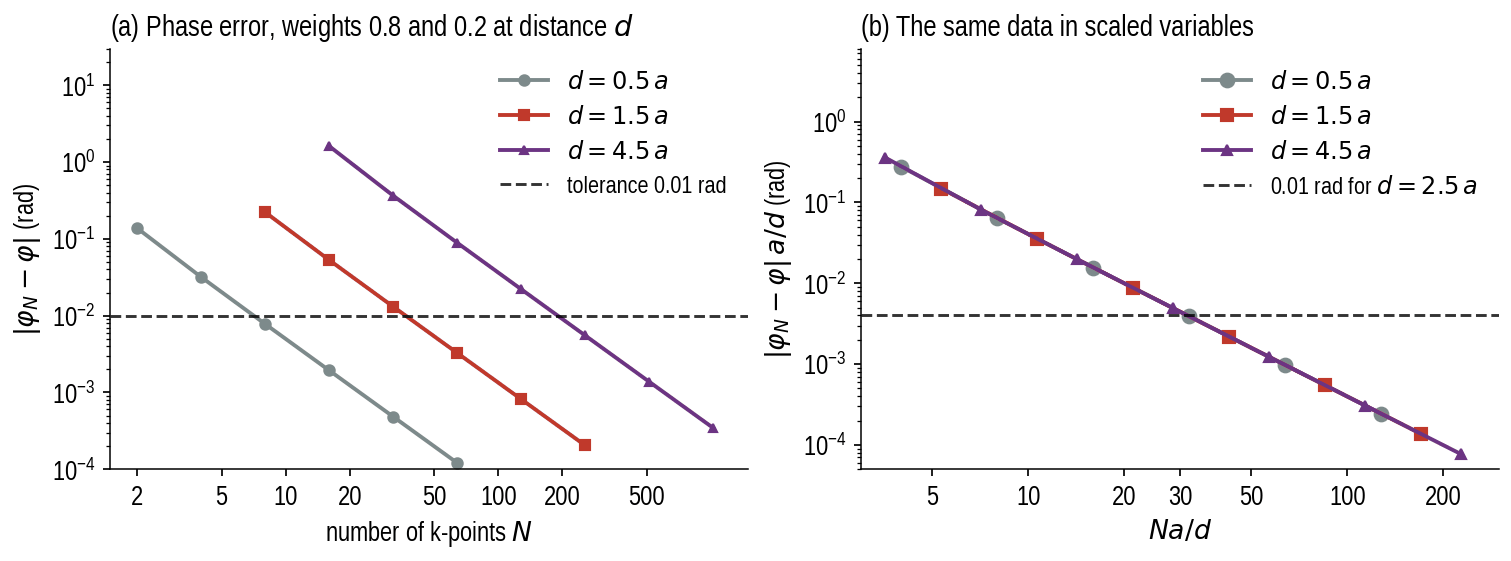

You need a Berry phase accurate to 0.01 rad, and the mesh has to be fixed before the run. A convergence plot with a scaled companion panel can give you the number of k-points, even for a system that has no curve of its own. Here the target is a charge separation of $d=2.5\,a$, which panel (a) doesn't include.

**Know what is plotted**

The system is a one-dimensional model crystal of period $a$ with one occupied band. The band's Wannier density consists of two points, with weight 0.8 at the origin and 0.2 at distance $d$, and Wannier functions of different cells don't overlap. The exact phase $\varphi$ is therefore known, and so is the phase $\varphi_N$ obtained from overlaps between neighbouring points on a mesh of $N$ k-points. The vertical axis of (a) shows the size of their difference.

It helps to turn the tolerance into a length. The Wannier centre lies at $a\varphi/2\pi$, so 0.01 rad places it to within about $0.0016\,a$.

**Read the slope first**

Follow any curve in (a) from marker to marker. Each step doubles $N$, and beyond the coarsest meshes each step lowers the error by a factor close to four. This is $1/N^2$ convergence. The phase of a single link between neighbouring k-points has an error cubic in the mesh spacing, and summing over $N$ links gives back one power.

The slope sets the price of accuracy: ten times less error costs $\sqrt{10}\approx3.2$ times as many points.

**Then read the distance between curves**

Go up the vertical line at $N=64$, where all three curves have a marker. From grey to red, and again from red to purple, $d$ triples and the error rises by a factor of about 27. At fixed $N$, the error grows as $d^3$.

Together the two readings give

$$|\varphi_N-\varphi|\propto\frac{d^3}{N^2},$$

so at fixed tolerance the required mesh grows as $N\propto d^{3/2}$. Tripling the separation takes about 5.2 times as many points. You can test this on the three places where the curves in (a) cross the dashed line.

**Use the scaled panel to choose $N$**

In (b) the error is divided by $d/a$ and plotted against $Na/d$. All three data sets fall on one curve, including the coarse meshes where the simple power law is not yet accurate. The reason is that each link error depends only on the mesh spacing times $d$, which is $2\pi d/(Na)$. The number of links supplies the remaining factor.

For a new separation, proceed in three steps:

1. Divide the tolerance by $d/a$. Here $0.01/2.5=0.004$, the height of the dashed line in (b).
2. Find where the common curve crosses that height and read $Na/d$ below it.
3. Multiply by $d/a$ and round up.

The labelled tick at 30 is close to the crossing, but check which side it is on. It would give $N=75$, and the curve there is still above the line. Move right to the grey marker that sits just under the line. It is the fourth grey marker from the left, so it is the same calculation as the fourth grey marker in (a): $N=16$ at $d=0.5\,a$.

Your separation is five times larger. Keeping $Na/d$ the same therefore requires

$$N=5\times16=80.$$

The actual error is also five times that of the grey marker in (a). Read that marker's height, multiply by five, and you should land just below 0.01 rad. **Choose 80 k-points.**

For a second check, read the red crossing in (a) and multiply it by $(2.5/1.5)^{3/2}\approx2.15$. The result should be close to 80, within the accuracy of reading a logarithmic axis.

**Move the line when the purpose changes**

Suppose the separation is $4.5\,a$ and you keep the same number of k-points per unit of $d/a$. That gives $N=32\times4.5=144$. Look at the purple curve in (a) at this position: it is still above the tolerance. Equal $Na/d$ means equal *scaled* error, while the error in radians grows with $d$. A larger separation therefore lowers the target line in (b) as well as changing the final multiplication.

Now try $d=2.5\,a$ with a tolerance of 0.001 rad. Place your own horizontal line, read the crossing and convert it. You should arrive at about 250 points.

**Carry the method to a real crystal**

The common curve belongs to the weights 0.8 and 0.2. Other weights change the leading error, which follows the skewness of the charge density, so 80 is a design value for this model only. For a real band structure, compute the phase with 40 and with 80 points and put both on the same $2\pi$ branch. Once the $1/N^2$ regime is reached, one third of their difference estimates the error left at 80. The 40-point mesh is contained in the 80-point one, so this check needs no further diagonalisation.